# Working notes: two sound speeds from the heat capacity of thin tungsten plates

**Data.** I have the vibrational heat capacity of free-standing tungsten plates at $T=$ 10 K, in the form a lattice calculation would give it. The values were made for this exercise and rounded as data are. $D$ is the heat capacity per unit plate area (one side counted), divided by $k$. Electrons are not included.

| thickness $L$ (nm) | $D$ (nm$^{-2}$) |
|---|---|
| 20 | 5.648 |
| 30 | 8.278 |
| 40 | 10.909 |
| 50 | 13.541 |
| 60 | 16.173 |

Each $D$ carries an independent standard error $s=$ 0.001 nm$^{-2}$; $L$ and $T$ are taken as error-free. I want the transverse and longitudinal speeds $c_t$ and $c_l$.

**Model.** I treat the metal as an isotropic, nondispersive elastic continuum with stress-free faces, and the plates as thick enough for the two faces to contribute independently. Let $x=c_t^2/c_l^2$ and $\Omega=kT/\hbar$. A positive bulk modulus means $0<x<3/4$.

## What one face adds to the mode count

At frequency $\omega$ and in-plane wave number $q$, put $u=(c_tq/\omega)^2$. Let $n(u)$ be the number of states below $\omega$ that one face adds at that $q$. Per unit area the face then adds

$$N_s=\frac{1}{4\pi^2}\int n\,d^2q=\frac{\omega^2}{4\pi c_t^2}\int_0^\infty n\,du .$$

Counting cosine and sine standing waves between two walls gives $+1/4$ per wall for reflection coefficient $+1$, and $-1/4$ for $-1$. Shear waves polarised in the plane of the face reflect with $+1$, so they give $n=1/4$ for $u<1$.

The other two polarisations mix. Their reflection is governed by

$$R(u)=(2u-1)^2-4u\sqrt{(u-x)(u-1)} .$$

- For $u<x$ both waves travel. Reversing both normal wave numbers leaves $R$ unchanged, so the total reflection phase is constant. At normal incidence each wave reflects with $+1$, hence $n=1/2$.
- For $1<u<u_R$, where $R(u_R)=0$, the Rayleigh wave is counted: $n=1$. Beyond $u_R$, $n=0$.
- For $x<u<1$ only the shear wave travels, with coefficient $-R^*/R$. For outgoing waves $R=(2u-1)^2+4iu\sqrt{(u-x)(1-u)}$; call its phase $\theta$. The coefficient is $-1$ at the threshold $u=1$, where one Rayleigh state is already counted. So $n=1-1/4-\theta/\pi$.

To integrate $\theta$ I use the complex $u$ plane. $R$ has a cut on $[x,1]$. Take $x\neq\tfrac12$ first. Along the cut the real part of $R$ never turns negative and its phase is zero at both ends, so a loop around the cut has no winding. At large $u$,

$$R\to-2(1-x)u+1+\tfrac12(1-x)^2 ,$$

which winds once. So $u_R$ is the one zero off the cut. The logarithm of $R/[-2(1-x)(u-u_R)]$ is then analytic off the cut, and its $1/u$ coefficient gives

$$\frac1\pi\int_x^1\theta\,du=u_R-\frac{1+\frac12(1-x)^2}{2(1-x)} .$$

Both sides are continuous in $x$, so the result holds at $x=\tfrac12$ too.

In the sum over all polarisations $u_R$ cancels:

$$N_s=\frac{\omega^2}{16\pi c_t^2}\,\varphi(x),\qquad \varphi=3+\frac{2x^2}{1-x}.$$

## From mode count to heat capacity

With $p=\hbar\omega/kT$, each mode contributes $k\,p^2e^p/(e^p-1)^2$. The surface density of modes is $dN_s/d\omega$, and $\int_0^\infty p^3e^p/(e^p-1)^2dp=6\zeta(3)$. A face of area $S$ therefore has the Dupuis–Mazo–Onsager heat capacity

$$C_s=3\pi\zeta(3)\frac{k^3}{h^2}ST^2\,\frac{2c_t^4-3c_t^2c_l^2+3c_l^4}{c_t^2c_l^2(c_l^2-c_t^2)} .$$

The bulk has $\omega^3(2/c_t^3+1/c_l^3)/(6\pi^2)$ modes per volume. Adding it to two faces gives a straight line, $D=b+mL$, with

$$b=\frac{3\zeta(3)}{2\pi}\frac{\Omega^2}{c_t^2}\varphi(x),\qquad m=\frac{2\pi^2}{15}\frac{\Omega^3}{c_t^3}\left(2+x^{3/2}\right).$$

## Inversion

Write $\bar L$ for the mean thickness and $Q=\sum(L_i-\bar L)^2$. Least squares gives $m=\sum v_iD_i$ and $b=\sum w_iD_i$, where $v_i=(L_i-\bar L)/Q$ and $w_i=1/5-\bar Lv_i$. I get

- $b=$ 0.3846 nm$^{-2}$
- $m=$ 0.26313 nm$^{-3}$

All five residuals are smaller than $s$.

Since $b\propto T^2$ and $m\propto T^3$, the combination $b^3/m^2$ is free of temperature, and $c_t$ drops out as well:

$$\psi(x)\equiv\frac{\varphi^3}{(2+x^{3/2})^2}=\left(\frac{2\pi}{3\zeta(3)}\right)^3\left(\frac{2\pi^2}{15}\right)^2\frac{b^3}{m^2}.$$

The data give $\psi=$ 7.526. Is the root unique? The logarithmic slope is

$$\kappa=\frac{d\ln\psi}{d\ln x}=\frac{3x^{3/2}}{2+x^{3/2}}(H-1),\qquad H=\frac{2\sqrt x\,(2-x)(2+x^{3/2})}{(1-x)(3-3x+2x^2)} .$$

On $0<x<3/4$ the factors $\sqrt x$, $(2-x)/(1-x)$, $2+x^{3/2}$ and $1/(3-3x+2x^2)$ all grow, so $H$ rises from zero and passes 1 once, at $x=$ 0.100. Thus $\psi$ first falls from $\psi(0)=27/4$ and then rises. My value lies above $27/4$ and below $\psi(3/4)$, so there is one root:

$$x=0.316.$$

The model curve $\psi(x)$ is compared here with the value from the data, $\psi=$ 7.526, and with its own starting value $\psi(0)=27/4$. The curve first dips slightly below $\psi(0)$, then rises and meets the data value at $x=$ 0.316. Beyond the plotted range it keeps rising up to $x=3/4$, so there is no second crossing.

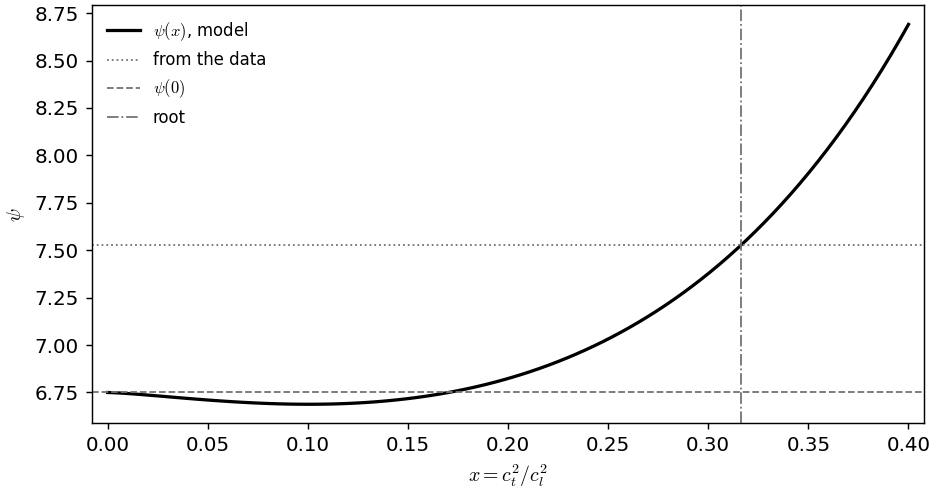

The slope $m$ then yields

$$c_t=\Omega\left[\frac{2\pi^2(2+x^{3/2})}{15\,m}\right]^{1/3},\qquad c_l=\frac{c_t}{\sqrt x}.$$

## How the data errors carry through

Differentiating the logarithms of the inversion formulas, with $\eta=x^{3/2}/[2(2+x^{3/2})]$:

$$\delta\ln x=\frac1\kappa\left(3\frac{\delta b}{b}-2\frac{\delta m}{m}\right),$$

$$\delta\ln c_t=-\frac13\frac{\delta m}{m}+\eta\,\delta\ln x,\qquad \delta\ln c_l=\delta\ln c_t-\tfrac12\delta\ln x .$$

Each has the form $A\,\delta b/b+B\,\delta m/m$. The errors of $b$ and $m$ are correlated, because $\bar L\neq0$. From $\sum w_i^2=1/5+\bar L^2/Q$, $\sum w_iv_i=-\bar L/Q$ and $\sum v_i^2=1/Q$, the variance is

$$s^2\left[\frac{A^2}{b^2}\left(\frac15+\frac{\bar L^2}{Q}\right)-\frac{2AB\bar L}{bmQ}+\frac{B^2}{m^2Q}\right].$$

Here $\kappa=$ 0.412, so a relative error of $b$ enters $x$ multiplied by $3/\kappa=$ 7.29. The standard error of $x$ is 2.6 %. For the speeds:

- $c_t=$ 2902 m/s, standard error 3.2 m/s
- $c_l=$ 5160 m/s, standard error 61 m/s

The transverse speed has the smaller relative error, as $\eta=$ 0.0408 passes little of the error of $x$ into it.

A thickness offset acts differently. If every plate is really thicker than stated by $\delta L$, the fitted intercept is too high by $m\,\delta L$, and to first order $x$ comes out too high by the fraction $3m\,\delta L/(\kappa b)$. For an assumed $\delta L=$ 0.01 nm this is 5.0 %, more than the random error. The dividing surface must therefore be defined consistently: I take $L$ as the thickness of the elastic continuum.

**Check of the premise.** The thermal length $c_t/\Omega$ is 2.22 nm, and the thinnest plate is 9.0 times as thick.

**Surface free energy.** Integrating $C_s/T$ gives the entropy $C_s/2$, and integrating that gives the thermal free energy $-C_sT/6\propto T^3$, measured from $T=0$. With $C_s/S=kb/2$, one face has −4.42 × 10⁻⁶ J/m$^2$ at the temperature of the data, in this model.